\section*{How the optimum fluorocarbon thickness responds to ion energy}

In a cycle of directional atomic layer etching, a fluorocarbon film of thickness $d$ is deposited on an oxide and then bombarded with ions. We model the initial rate, at the start of the ion step and before the film has changed, with three premises. The film is uniform. Its fluorine supply saturates as $1-e^{-d/l}$, while ion activation at the oxide interface decays as $e^{-d/L}$, with $l,L>0$. The rate is proportional to the product of these factors:
\begin{equation}
R(d)=R_0 f(d),\qquad f(d)=\left(1-e^{-d/l}\right)e^{-d/L}.
\label{eq:rate}
\end{equation}
The prefactor $R_0>0$ may depend on ion flux and energy, but not on $d$. We take $l$ to be independent of ion energy. Ratios of $f$ become ratios of $R$ when multiplied by the corresponding ratio of $R_0$.

\textbf{Question.} The ion energy is raised so that $L$ doubles. In which direction, and by what factor, do the optimum thickness $d_*$ and the peak value $f_*=f(d_*)$ change? What happens if instead $L$ is halved, $l$ is doubled, or both lengths are doubled?

\subsection*{1. Locate the optimum}

\emph{Predict first: what must balance at the best thickness?}

Added thickness gains supply and loses activation. The fractional gain and loss per unit thickness are the two terms of
\begin{equation}
\frac{\partial\ln f}{\partial d}=\frac{1}{l\left(e^{d/l}-1\right)}-\frac{1}{L}.
\label{eq:balance}
\end{equation}
The gain falls monotonically from infinity to zero and the loss is constant, so they cross once, at the maximum. With $x=L/l$, the crossing has $e^{d_*/l}=1+x$. The supply factor there is $x/(1+x)$ and the activation factor is $(1+x)^{-1/x}$, giving
\begin{equation}
d_*=l\ln(1+x),\qquad f_*=x\,(1+x)^{-1-1/x}.
\label{eq:opt}
\end{equation}

\subsection*{2. Find the signs}

\emph{Predict from the balance: do larger $L$ and larger $l$ push the optimum the same way?}

Doubling $L$ halves the loss term, so the crossing moves to a thicker film. It also raises $f$ at every $d>0$, so the peak rises. Halving $L$ reverses both effects.

Doubling $l$ reduces the denominator $l(e^{d/l}-1)=d+d^2/(2l)+\dots$ and thus raises the gain term. The optimum again moves to a thicker film, but the peak falls, because the supply is lower at every $d>0$.

Doubling both lengths stretches the thickness axis: $d_*$ doubles and $f_*$ is unchanged.

\subsection*{3. Estimate the sizes}

\emph{Predict: does doubling $L$ alone double either $d_*$ or $f_*$?}

Differentiating Eq.~\eqref{eq:opt} at fixed $l$ gives the sensitivities
\begin{equation}
s=\frac{\partial\ln d_*}{\partial\ln L}=\frac{x}{(1+x)\ln(1+x)},\qquad
p=\frac{\partial\ln f_*}{\partial\ln L}=\frac{\ln(1+x)}{x}.
\end{equation}
Bounding the integrand in $\ln(1+x)=\int_0^x \mathrm{d}t/(1+t)$ by its end values yields $x/(1+x)<\ln(1+x)<x$. Both sensitivities therefore lie between 0 and 1, and doubling $L$ multiplies each quantity by more than 1 and less than 2.

Since $d_*/l$ and $f_*$ depend on the lengths through $L/l$, the sensitivities to $l$ are $1-s$ and $-p$. For $L\to aL$ and $l\to bl$, with primes marking new values, freezing $s$ and $p$ at their starting values gives
\begin{equation}
\frac{d_*'}{d_*}\approx a^{s}b^{1-s},\qquad
\frac{f_*'}{f_*}\approx\left(\frac{a}{b}\right)^{p}.
\label{eq:est}
\end{equation}

\subsection*{4. Calculate}

Take a model film with assumed lengths $l=0.5$ nm and $L=1$ nm. Then $d_*=0.549$ nm, $f_*=0.385$, $s=0.607$ and $p=0.549$.

\emph{Predict: for doubled $L$, is Eq.~\eqref{eq:est} too high or too low?}

The bounds on the logarithm give
\begin{equation}
\frac{\mathrm{d}(1/s)}{\mathrm{d}x}=\frac{x-\ln(1+x)}{x^2}>0,\qquad
\frac{\mathrm{d}p}{\mathrm{d}x}=\frac{x/(1+x)-\ln(1+x)}{x^2}<0.
\end{equation}
Both sensitivities fall as $L$ grows, so both estimates are too high. The table compares the estimates with the values calculated from Eq.~\eqref{eq:opt}.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $d_*'$ & \multicolumn{2}{c}{$d_*'/d_*$} & \multicolumn{2}{c}{$f_*'/f_*$} \\
Change & (nm) & estimated & calculated & estimated & calculated \\
\hline
$L$ doubled & 0.805 & 1.52 & 1.46 & 1.46 & 1.39 \\
$L$ halved & 0.347 & 0.657 & 0.631 & 0.683 & 0.650 \\
$l$ doubled & 0.693 & 1.31 & 1.26 & 0.683 & 0.650 \\
both doubled & 1.10 & 2 & 2 & 1 & 1 \\
\hline
\end{tabular}
\end{center}

Halving $L$ and doubling $l$ give the same peak because both halve $x$.

\subsection*{5. Change the regime}

\emph{Predict: is the response to doubled $L$ stronger for slowly or for quickly saturating supply?}

Because $s$ and $p$ fall with $x$, it is stronger for slow saturation. For $l\gg L$, Eq.~\eqref{eq:opt} gives $d_*\to L$ and $f_*\simeq x/e$, so both factors approach 2. For $l\ll L$, the peak approaches 1 and the shift
\begin{equation}
d_*'-d_*=l\ln\frac{1+2x}{1+x}
\end{equation}
approaches $l\ln 2$ while $d_*/l$ grows without bound, so both factors approach 1. For an assumed starting ratio $x=0.1$, the thickness and peak grow by factors of 1.91 and 1.91; for an assumed $x=20$, the factors are 1.22 and 1.09.

Where does the strong response give way to the weak one? The plot shows the factors by which $d_*$ and $f_*$ grow when $L$ doubles at fixed $l$, against the starting ratio $x$, with the model film at $x=2$ lying in the crossover. Both factors start near 2 and fall together until $x$ is of order 1; beyond that the peak factor approaches 1 much sooner than the thickness factor, so the optimum still moves when the peak has almost stopped rising.

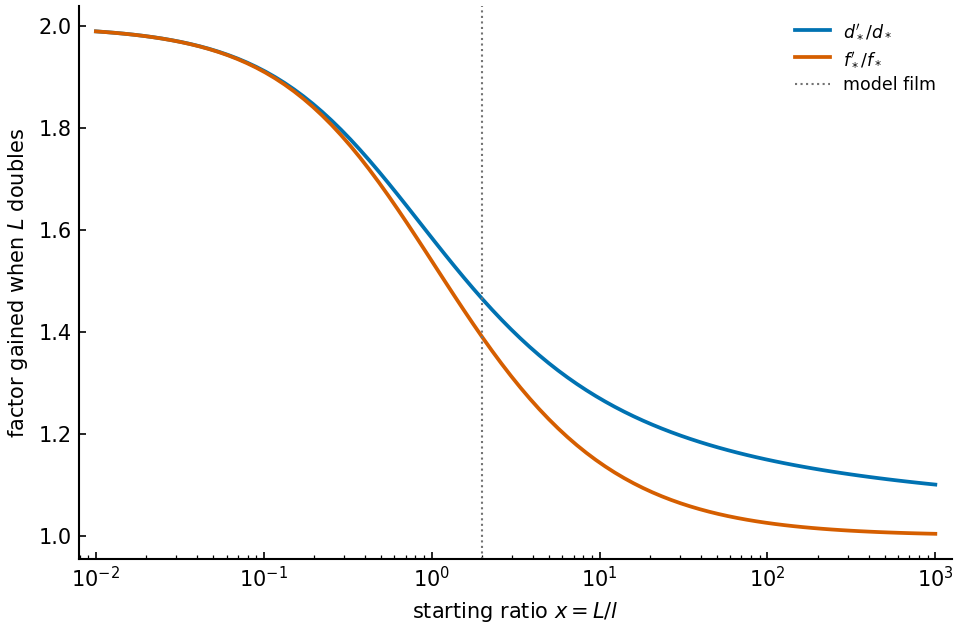

\subsection*{6. Leave the film unchanged}

\emph{Predict: if $L$ doubles but the thickness stays at the old optimum, how much of the gain survives?}

The supply factor is unchanged, so Eq.~\eqref{eq:rate} gives, with the original $L$ and $x$,
\begin{equation}
\frac{f'(d_*)}{f_*}=e^{d_*/(2L)}=(1+x)^{1/(2x)}.
\end{equation}
For the model film of step 4 this factor is 1.32, against 1.39 at the new optimum. The unchanged film thus collects 81\% of the available increase in $f$. Thickening it by 0.255 nm raises the initial rate at the higher ion energy by a further 5.6\%.